# Two resistors and a capacitor: response of the entropy production

## The question

Two resistors sit in baths at $T_1$ = 88 K and $T_2$ = 296 K and exchange energy through a coupling capacitor. I record the circuit in its steady state for a time $\tau$ = 100 ms and assign to each record its total entropy production $S$. I want the sign and size of the response of three quantities: the mean of $S$, the probability that $S$ is negative, and the average of $e^{-S/k_B}$. I make six changes, one at a time:

1. Cool resistor 1 to 44 K.
2. Exchange the two temperatures.
3. Double the coupling capacitance.
4. Double the resistance in the cold bath.
5. Double the length of the record.
6. Start the record from equilibrium at $T_1$ instead of from the steady state.

## Circuit and conventions

Node $i$ ($i=1,2$) is connected to ground through a resistor $R_i$, which sits in bath $i$, and in parallel through a capacitor $C_i$. The coupling capacitor $C$ joins the two nodes. I assume the model values $R_1$ = 10 MΩ, $R_2$ = 10 MΩ, $C_1$ = 600 pF, $C_2$ = 400 pF and $C$ = 400 pF, and all numerical results below belong to this model. The circuit is classical and has no inductance.

The node charges $q$ and node voltages $V$ are related by

$$q=\mathsf C V,\qquad \mathsf C=\begin{pmatrix}a&-C\\-C&b\end{pmatrix},\qquad a=C_1+C,\quad b=C_2+C .$$

The stored energy is $U=\tfrac12 q^T\mathsf C^{-1}q$, so that $V_i=\partial U/\partial q_i$. I abbreviate

$$X=\det\mathsf C=C_1C_2+C(C_1+C_2),\qquad Y=R_1a+R_2b .$$

Each resistor carries an ohmic current and an independent white Nyquist noise current. Charge conservation at the nodes gives

$$dq_i=-\frac{V_i}{R_i}\,dt+\sqrt{2D_i}\;dW_i,\qquad D_i=\frac{k_BT_i}{R_i},\tag{1}$$

with independent standard Wiener processes $W_i$. I count heat as positive when it enters a bath:

$$Q_i=-\int_0^\tau V_i\circ dq_i .\tag{2}$$

The circle denotes the Stratonovich (midpoint) product, so at fixed capacitances $\Delta U=-Q_1-Q_2$. With $p(q,t)$ the probability density of the charges, the trajectory entropy is $s=-k_B\ln p(q_t,t)$. Each bath contributes to the medium entropy at its own temperature, and the total is

$$S=\Delta s+\frac{Q_1}{T_1}+\frac{Q_2}{T_2}.\tag{3}$$

I write $\sigma=S/k_B$, $m=\langle\sigma\rangle$, and $P_-$ for the probability that $\sigma<0$.

## The theorem

In this section the coupling may follow any prescribed protocol $C(t)\ge0$. The bath temperatures are constant during the record, and the initial density is any normalised density that is positive everywhere.

I cut the record into steps of length $\Delta t$ and evaluate $V$ at the midpoint of each step. By (1), the probability density of a step $\Delta q$ is proportional to

$$\exp\left[-\sum_i\frac{(\Delta q_i+V_i\,\Delta t/R_i)^2}{4D_i\,\Delta t}\right].$$

Because (1) is linear, the prefactor, including the Jacobian of the midpoint rule, does not depend on the charges. The same step taken backward has the same midpoint, the same prefactor and the opposite $\Delta q$. The ratio of the two densities is therefore $\exp[-\sum_iV_i\Delta q_i/k_BT_i]$. By (2), the product of these ratios over the record tends to $\exp[\sum_iQ_i/k_BT_i]$ as $\Delta t\to0$.

Now I define a backward process, which starts from the final density $p(q,\tau)$ and runs the protocol in reverse. Charges are even under time reversal, so the reversed record is $\tilde q_t=q_{\tau-t}$. The weights of a record in the forward process and of its reverse in the backward process satisfy

$$\frac{\mathcal P[q]}{\tilde{\mathcal P}[\tilde q]}=\frac{p(q_0,0)}{p(q_\tau,\tau)}\exp\left[\sum_i\frac{Q_i}{k_BT_i}\right]=e^{\sigma}.\tag{4}$$

I multiply $\mathcal P$ by $e^{-\sigma}$ and sum over records. Since the initial density is positive everywhere, every backward record appears in the sum, and normalisation gives the integral fluctuation theorem,

$$\left\langle e^{-S/k_B}\right\rangle=\int\mathcal D\tilde q\;\tilde{\mathcal P}[\tilde q]=1.\tag{5}$$

It holds for every such initial density, protocol and duration. Jensen's inequality, $\langle e^{-\sigma}\rangle\ge e^{-m}$, then gives $m\ge0$.

In a steady state with constant parameters, the backward process is the forward process, and reversing a record reverses the sign of $\sigma$. Summing (4) over the records with a given $\sigma$ yields, for the density $\rho$ of $\sigma$ at any finite $\tau$,

$$\frac{\rho(\sigma)}{\rho(-\sigma)}=e^{\sigma}.\tag{6}$$

Integrating $e^{-\sigma}\rho(\sigma)=\rho(-\sigma)$ over negative $\sigma$ shows that the negative records supply the share $1-P_-$ of the average (5). Their conditional mean weight is thus

$$\left\langle e^{-\sigma}\right\rangle_{\sigma<0}=\frac{1-P_-}{P_-}.\tag{7}$$

## The steady heat current

In the steady state $\langle\Delta s\rangle=0$ and $\langle\Delta U\rangle=0$, so $\langle Q_1\rangle=-\langle Q_2\rangle=J\tau$, which defines the heat current $J$. Then $m=(J\tau/k_B)(1/T_1-1/T_2)$, and $m\ge0$ forbids a mean current from the cold bath to the hot one.

For the size of $J$, I need the matrix $B_{ij}=\langle V_iq_j\rangle$. Stationarity of $\langle q_iq_j\rangle$ under (1) requires $B_{ij}/R_i+B_{ji}/R_j=2D_i\delta_{ij}$. This fixes $B$ up to one number $u$, and the symmetry of $\langle VV^T\rangle=B\,\mathsf C^{-1}$ fixes $u$:

$$B=k_B\begin{pmatrix}T_1&R_1u\\-R_2u&T_2\end{pmatrix},\qquad u=\frac{C\,(T_2-T_1)}{Y}.\tag{8}$$

Averaging (2), with the midpoint correction, gives $J=\langle V_1^2\rangle/R_1-D_1b/X$. From (8), $\langle V_1^2\rangle=k_B(T_1b+R_1uC)/X$. Hence

$$J=k_B\kappa\,(T_2-T_1),\qquad m=\kappa\tau\,\frac{(T_2-T_1)^2}{T_1T_2},\qquad \kappa=\frac{C^2}{XY}.\tag{9}$$

For the unchanged circuit, $\kappa$ = 13.9 s⁻¹, $J$ = 3.99 × 10⁻²⁰ W and $m$ = 2.31.

## Predictions by reasoning

One of my three quantities is already settled. Every change preserves the premises of (5), so the response of $\langle e^{-\sigma}\rangle$ is zero in all six cases. The first five also leave the circuit in a steady state, so they preserve (6).

To estimate $P_-$, I take a Gaussian as a trial shape for $\rho$. A Gaussian has $\langle e^{-\sigma}\rangle=\exp(-m+\tfrac12\operatorname{Var}\sigma)$, so the theorem forces $\operatorname{Var}\sigma=2m$. The mean then determines the whole trial distribution, and

$$P_-^{\rm G}=\tfrac12\operatorname{erfc}\!\left(\tfrac12\sqrt m\right).\tag{10}$$

For the unchanged circuit this is 0.141. The mean grows as $m$ while the width grows as $\sqrt m$, so I expect $P_-$ to move in the direction opposite to $m$.

**1. Cooling resistor 1.** The coefficient $\kappa$ contains no temperature, so the current rises with the temperature difference, by a factor 1.21. Each unit of heat also produces more entropy, since $1/T_1-1/T_2$ rises by a factor 2.42. The two effects multiply, and $m$ rises by a factor 2.94. I predict that $P_-$ falls to 0.232 of its former value.

**2. Exchanging the temperatures.** The theorem demands that the current reverse, because bath 1 is now the hot one. By (9) its magnitude stays the same. Both $J$ and $1/T_1-1/T_2$ change sign, so $m$ is unchanged. I predict no response of $P_-$, although $C_1\ne C_2$ makes the circuit asymmetric.

**3. Doubling the coupling.** The numerator of $\kappa$ grows as $C^2$, but the coupling capacitor also loads both nodes, and $X$ and $Y$ each grow linearly with $C$. The local exponent is

$$n=\frac{\partial\ln\kappa}{\partial\ln C}=2-\frac{C(C_1+C_2)}{X}-\frac{C(R_1+R_2)}{Y}.$$

Each subtracted fraction lies between 0 and 1 and increases with $C$, so $n$ is positive and decreasing. At the starting point $n$ = 0.931. Doubling $C$ must therefore multiply $m$ by more than 1 and by less than $2^n$ = 1.91. Equation (9) puts the factor at 1.70, and I predict that $P_-$ falls to 0.569 of its former value.

**4. Doubling $R_1$.** The resistances enter $\kappa$ through $Y$, the sum of the two time constants $R_1a$ and $R_2b$. Doubling one of them slows the exchange of heat, but by less than a factor of 2. The mean $m$ is multiplied by $Y/(Y+R_1a)$ = 0.643. I predict that $P_-$ rises by a factor 1.38.

**5. Doubling the record.** The mean doubles. Here I can obtain the sign for $P_-$ without the trial shape. Suppose a record is played forward or backward with equal probability, and I must guess which. By (4) the best rule is to answer "forward" when $\sigma>0$, and this rule errs with probability $P_-$. Given a record of length $2\tau$, I could discard its second half and, by stationarity, do as well as with a record of length $\tau$. The best rule does at least as well as that, so $P_-$ cannot rise. For the size, (10) predicts a fall to 0.455 of the former value.

**6. Starting from equilibrium.** Both baths are at $T_1$ before the record, and bath 2 is at $T_2$ from $t=0$ on. I estimate the extra entropy production with the coupling removed and with a record long enough for relaxation. Node 1 then stays in equilibrium while node 2 warms. Node 2 draws the mean heat $\tfrac12k_B(T_2-T_1)$ from its bath, and its Gaussian density widens, giving $\langle\Delta s\rangle=\tfrac12k_B\ln(T_2/T_1)$. With $\theta=T_1/T_2$, the sum in units of $k_B$ is

$$\Delta m_{\rm est}=\tfrac12\left(\theta-1-\ln\theta\right).\tag{11}$$

Without coupling this is the entire production, so the theorem requires it to be non-negative. I predict that $m$ rises by about 0.255.

## Calculation of the steady-state distribution

To check the first five predictions I need the generating function $Z(\lambda)=\langle e^{-\lambda\sigma}\rangle$ at finite $\tau$. It is finite for $0\le\operatorname{Re}\lambda\le1$, because there $|e^{-\lambda\sigma}|\le1+e^{-\sigma}$ and (5) applies.

In the variables $x_i=q_i/\sqrt{D_i}$, equation (1) reads $dx=-Ax\,dt+\sqrt2\,dW$. The drift matrix $A$ is similar to $\operatorname{diag}(1/R_i)\,\mathsf C^{-1}$, so

$$\gamma\equiv\operatorname{tr}A=\frac{Y}{XR_1R_2},\qquad \det A=\frac1{XR_1R_2}.$$

The steady state is a Gaussian of zero mean whose covariance $\Sigma$ obeys $A\Sigma+\Sigma A^T=2I$. Thus $A\Sigma-I$ is antisymmetric, and with $G=\Sigma^{-1}$ I can write

$$A=(I+w\epsilon)\,G,\qquad \epsilon=\begin{pmatrix}0&1\\-1&0\end{pmatrix},$$

for some number $w$. It follows that $\operatorname{tr}G=\gamma$ and $\det A=(1+w^2)\det G$.

In units of $k_B$, the medium entropy is $-\int(Ax)\circ dx$, and the change of trajectory entropy is the change of $\tfrac12x^TGx$. Their sum is $\sigma=\int v\circ dx$ with $v=-w\epsilon Gx$. This field has no divergence and is perpendicular to $Gx$, so in Itô form

$$d\sigma=|v|^2dt+\sqrt2\,v\cdot dW,\qquad |v|^2=w^2x^TG^2x.\tag{12}$$

The mean is $m=w^2\gamma\tau$. Comparison with (9) gives

$$w^2=\frac{R_1R_2u^2}{T_1T_2}=\frac{R_1R_2C^2}{Y^2}\,\frac{(T_2-T_1)^2}{T_1T_2}.\tag{13}$$

Let $\varphi(x,t)$ be the average of $e^{-\lambda\sigma}$ over records of length $t$ that start at $x$. I set $\mu=1-2\lambda$, $\eta=\lambda(1-\lambda)w^2$ and $A_\lambda=(I+\mu w\epsilon)G$. The Feynman–Kac formula applied to (12) gives

$$\partial_t\varphi=\nabla^2\varphi-(A_\lambda x)\cdot\nabla\varphi-\eta\,x^TG^2x\,\varphi,\qquad\varphi(x,0)=1.$$

The Gaussian $\varphi=e^{\gamma t/2}(\det M)^{-1/2}\exp(-\tfrac12x^TNM^{-1}x)$ solves this equation if the $2\times2$ matrices $M$ and $N$ obey

$$\dot M=A_\lambda M+2N,\qquad \dot N=2\eta G^2M-A_\lambda^TN,$$

with $M(0)=I$ and $N(0)=0$. Averaging over the steady initial state gives $Z=e^{\gamma\tau/2}(\det L)^{-1/2}$, where $L=M+\Sigma N$ is taken at $t=\tau$. In terms of $L$ and $M$ the equations become

$$\dot L=\mu w\epsilon GL+G(L+2\eta M),\qquad \dot M=\mu w\epsilon GM+G(2L-M).$$

The coefficients in the brackets form a matrix with rows $(1,2\eta)$ and $(2,-1)$, whose eigenvalues are $\pm r$ with $r=\sqrt{1+4\eta}$. Diagonalising it decouples the equations:

$$L=\alpha_+E_++\alpha_-E_-,\qquad E_\pm=e^{(\mu w\epsilon\pm rI)G\tau},\qquad \alpha_\pm=\frac12\left(1\pm\frac{1+2\eta}{r}\right).$$

For $2\times2$ matrices, with $\operatorname{adj}$ the adjugate,

$$\det L=\alpha_+^2\det E_++\alpha_-^2\det E_-+\alpha_+\alpha_-\operatorname{tr}\left[\operatorname{adj}(E_+)E_-\right].$$

Here $\det E_\pm=e^{\pm r\gamma\tau}$ and $\alpha_+\alpha_-=-\eta^2/r^2$. In the eigenbasis of $G$ the trace evaluates to $2+(4r^2d^2/\delta^2)\sinh^2(\delta\tau/2)$, where

$$d^2=\gamma^2-\frac{4\det A}{1+w^2},\qquad \delta^2=r^2\gamma^2-4\det A,$$

and $d$ is the difference of the eigenvalues of $G$. Collecting terms, I obtain

$$Z=e^{\gamma\tau/2}\left\{\left(\alpha_+e^{r\gamma\tau/2}+\alpha_-e^{-r\gamma\tau/2}\right)^2-\frac{4\eta^2d^2}{\delta^2}\sinh^2\frac{\delta\tau}{2}\right\}^{-1/2},\tag{14}$$

on the branch continuous from $Z(0)=1$. At $\lambda=1$ I have $\eta=0$, $r=1$, $\alpha_+=1$ and $\alpha_-=0$, so $Z(1)=1$, which confirms (5). Since $\lambda$ enters (14) through $\lambda(1-\lambda)$, I also have $Z(\lambda)=Z(1-\lambda)$, which is the Laplace transform of (6).

The step function that selects $\sigma<0$ is the integral of $e^{-\lambda\sigma}/(2\pi i\lambda)$ upward along the line $\lambda=\tfrac12+ik$. On that line $\lambda(1-\lambda)=\tfrac14+k^2$, so $Z$ is real and even in $k$, and

$$P_-=\frac1{2\pi}\int_0^\infty\frac{Z(\tfrac12+ik)}{\tfrac14+k^2}\,dk.\tag{15}$$

Keeping the first order in $\eta$ of $\ln Z$ gives $Z=e^{-\lambda(1-\lambda)m}$, for which (15) returns my trial formula (10). The second order in $\eta$ gives the variance,

$$\operatorname{Var}\sigma=2m+2w^4\left[\gamma\tau-1+e^{-\gamma\tau}+\frac{2d^2}{\delta_0^2}\,e^{-\gamma\tau}\sinh^2\frac{\delta_0\tau}{2}\right],\tag{16}$$

where $\delta_0$ is $\delta$ at $r=1$. The bracket is positive, so the distribution is wider than the trial Gaussian. For the unchanged circuit, $\gamma\tau$ = 28.1 and $\operatorname{Var}\sigma/2m$ = 1.08.

## The first five changes compared

I evaluate (15) numerically with (14) for each case. The last two columns give the factor by which $P_-$ changes, first as predicted from (10) and then as calculated.

| Case | $m$ | $w^2$ | $P_-^{\rm G}$ | $P_-$ | Predicted factor | Calculated factor |
|---|---|---|---|---|---|---|
| Unchanged | 2.31 | 0.0820 | 0.141 | 0.146 | 1 | 1 |
| 1. Resistor 1 cooled | 6.77 | 0.241 | 0.0329 | 0.0377 | 0.232 | 0.259 |
| 2. Temperatures exchanged | 2.31 | 0.0820 | 0.141 | 0.146 | 1 | 1 |
| 3. $C$ doubled | 3.93 | 0.157 | 0.0805 | 0.0861 | 0.569 | 0.591 |
| 4. $R_1$ doubled | 1.48 | 0.0678 | 0.195 | 0.199 | 1.38 | 1.37 |
| 5. $\tau$ doubled | 4.61 | 0.0820 | 0.0644 | 0.0671 | 0.455 | 0.461 |

Every predicted sign is confirmed. In each row the calculated $P_-$ exceeds the trial value. The relative error of the predicted factor is largest for cooling, which is also the case with the largest $w^2$: there the calculated factor is 11 % above the predicted one.

The calculated $P_-$ of (15) is compared with the Gaussian trial (10) in the figure, as a function of $T_1$ for records of length $\tau$ = 100 ms and $2\tau$, with $T_2$ = 296 K and the resistances and capacitances unchanged. Both cooling resistor 1 and doubling the record make negative entropy production rarer. The trial follows the calculated curves closely but lies below them, and its relative error grows as $T_1$ falls and $w^2$ rises.

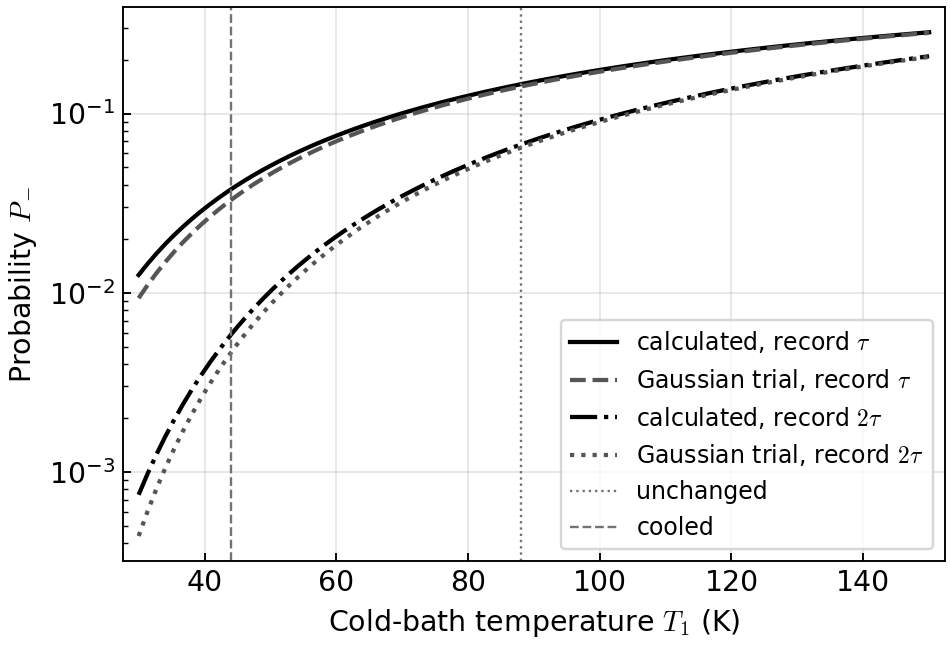

For the exchange of temperatures the calculation gives more than I predicted. The temperatures enter (14) through $w^2$, which by (13) is symmetric in $T_1$ and $T_2$. The whole distribution of $S$ is therefore unchanged, while the current reverses to $J$ = −3.99 × 10⁻²⁰ W.

Equation (7) shows how the average (5) stays at 1 when negative records become rarer. Cooling resistor 1 raises their mean weight $e^{-\sigma}$ from 5.86 to 25.5. Doubling $R_1$ makes them more frequent and lowers their mean weight to 4.03.

## Calculation for the start from equilibrium

I keep $A$, $G$, $w$ and $v$ as defined for the steady state at $T_1$ and $T_2$. The density remains a Gaussian of zero mean, now with covariance

$$\Sigma_t=\Sigma+e^{-At}(\Sigma_0-\Sigma)\,e^{-A^Tt}.$$

In units of $k_B$, the medium entropy is $\int v\circ dx$ minus the change of $\tfrac12x^TGx$. The integral has the mean $w^2\int_0^\tau\operatorname{tr}(G^2\Sigma_t)\,dt$. Because $GA+A^TG=2G^2$,

$$\frac{d}{dt}\operatorname{tr}(G\Sigma_t)=2\gamma-2\operatorname{tr}(G^2\Sigma_t),$$

which lets me do the time integral. Adding the mean change of the trajectory entropy, $\tfrac12\ln(\det\Sigma_\tau/\det\Sigma_0)$, gives the excess over the steady value $w^2\gamma\tau$:

$$\Delta m=\tfrac12(1+w^2)\operatorname{tr}\left[G(\Sigma_0-\Sigma_\tau)\right]+\tfrac12\ln\frac{\det\Sigma_\tau}{\det\Sigma_0}.\tag{17}$$

The charge covariance is $k_BT_1\mathsf C$ in the initial equilibrium and $\mathsf CB$ in the steady state, so $G\Sigma_0$ is similar to $k_BT_1B^{-1}$. By (8) and (13), its trace is $(1+\theta)/(1+w^2)$ and its determinant is $\theta/(1+w^2)$. For a long record $\Sigma_\tau\to\Sigma$, and (17) becomes

$$\Delta m_\infty=\tfrac12\left(\theta-1-\ln\theta\right)-w^2+\tfrac12\ln(1+w^2).\tag{18}$$

The first term is my estimate (11). The remainder is the effect of the coupling, and it is negative because $\ln(1+w^2)\le w^2$. Here it equals −0.0426, so $\Delta m_\infty$ = 0.213. Equation (17) at $\tau$ = 100 ms gives 0.213.

The start from equilibrium thus raises $m$ from 2.31 to 2.52, with the predicted sign and 83 % of the predicted size. The initial Gaussian is positive everywhere, so by (5) the average of $e^{-S/k_B}$ is again 1.